Dear colleague,

In the area model below, your register array with 12 read ports and 6 write ports is smallest as a single copy, although the formula for optimum replication asks for 1.33 copies. The discrepancy comes from one assumption: that the number of copies may be any real number from 1 upwards. Let me show you where it enters and what it costs.

\textbf{The model.} Lengths are in wire pitches, and areas are in square pitches per stored bit. A cell is a square whose side is $a$ plus its number of ports, with $a=3$ in your case. All $k$ copies hold the same data, so each copy keeps all $W$ write ports, while the $R$ read ports are shared out among the copies. The area counts cells alone. With $b=a+W$ and an equal share of $R/k$ read ports per copy, the area is
\begin{equation}
S(k)=k\left(b+\frac{R}{k}\right)^2=kb^2+2bR+\frac{R^2}{k}.
\end{equation}
The first term grows with every copy, because core and write ports are repeated. The last term falls, because each copy carries fewer read ports.

\textbf{Where the assumption enters.} To balance the two terms, one sets the derivative to zero:
\begin{equation}
\frac{dS}{dk}=b^2-\frac{R^2}{k^2}=0
\quad\Rightarrow\quad
k_*=\frac{R}{b},\qquad S_*=4bR.
\end{equation}
The second derivative, $2R^2/k^3$, is positive, so this is a minimum, and it lies in the range $k\ge 1$ if $R\ge b$. This step treats $k$ as continuous. For your array $b=9$, which gives $k_*=1.33$ and $S_*=432$. You cannot build that number of copies.

\textbf{The correction.} Now let $k$ be a whole number. Subtracting $S_*$ from $S(k)$ leaves a perfect square:
\begin{equation}
S(k)-S_*=\frac{(kb-R)^2}{k}.
\end{equation}
Write $k=k_*+\delta$, so that $\delta$ is the distance from the continuous optimum. For $|\delta|<k_*$,
\begin{equation}
S(k)-S_*=\frac{b^2\delta^2}{k_*+\delta}
=\frac{b^3}{R}\,\delta^2\left(1-\frac{\delta}{k_*}+\dots\right).
\end{equation}
The first correction is therefore $b^3\delta^2/R$. It is quadratic because the slope vanishes at $k_*$. The next term makes a step down from $k_*$ dearer than an equal step up.

Read ports are whole too. If copy $i$ has $r_i$ of them, with $\sum_i r_i=R$, then
\begin{equation}
\sum_{i=1}^{k}(b+r_i)^2=S(k)+\sum_{i=1}^{k}\left(r_i-\frac{R}{k}\right)^2,
\end{equation}
since the deviations from the mean add up to zero and the cross term drops out. An uneven split adds area, and $S(k)$ is a lower bound for any split. Your 12 read ports divide evenly over one copy or two, so this extra term is zero in both cases.

\textbf{Its size in your array.} The two whole numbers on either side of $k_*$ give:

\begin{center}
\begin{tabular}{lcc}
 & one copy & two copies \\ \hline
area $S(k)$ & 441 & 450 \\
full correction $S(k)-S_*$ & 9 & 18 \\
first correction $b^3\delta^2/R$ & 6.75 & 27.00 \\
full correction relative to $S_*$ & 2.08\% & 4.17\%
\end{tabular}
\end{center}

One copy wins, at 2.08\% above the continuous minimum. The first correction alone picks the same design, but it puts the excess at 1.56\%. The saving of 9 square pitches that the continuous formula promises over a single copy is thus not available to you.

Excess area $S(k)-S_*$ is plotted against the number of copies $k$, treated as continuous, for your array with $b=9$ and $R=12$; the points mark the designs you can build. The point for one copy lies lower than the point for two. The first correction runs below the full one to the left of $k_*$ and above it to the right, so it understates the cost of one copy and overstates that of two.

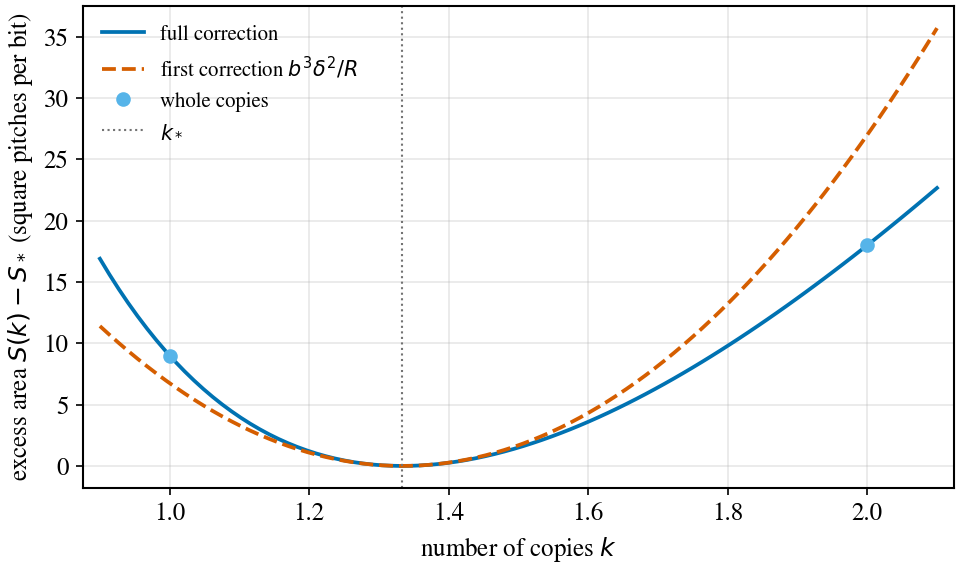

\textbf{A rule for whole numbers.} You can compare neighbouring designs directly. For equal shares,
\begin{equation}
S(k+1)-S(k)=b^2-\frac{R^2}{k(k+1)}.
\end{equation}
Adding a copy saves area when $k(k+1)<k_*^2$. The changeover thus sits at the geometric mean of $k$ and $k+1$, not halfway between them. From one copy to two it requires $k_*>\sqrt2$, or $R>\sqrt2\,b=12.7$ read ports in your case. You have 12, so the second copy does not pay. The difference above increases with $k$, so further copies do not pay either. Because $S(k)$ bounds uneven splits from below, the single copy has the least area of all whole-number designs in this model.

You are close to the changeover, though. Suppose you add one read port, making 13. Then $k_*=1.44$, which ordinary rounding would still turn into one copy, with an area of 484. Two copies with 6 and 7 read ports need 481, even with the cost of the uneven split included. So when you change the port count, compare the areas at the two neighbouring whole numbers instead of rounding $k_*$.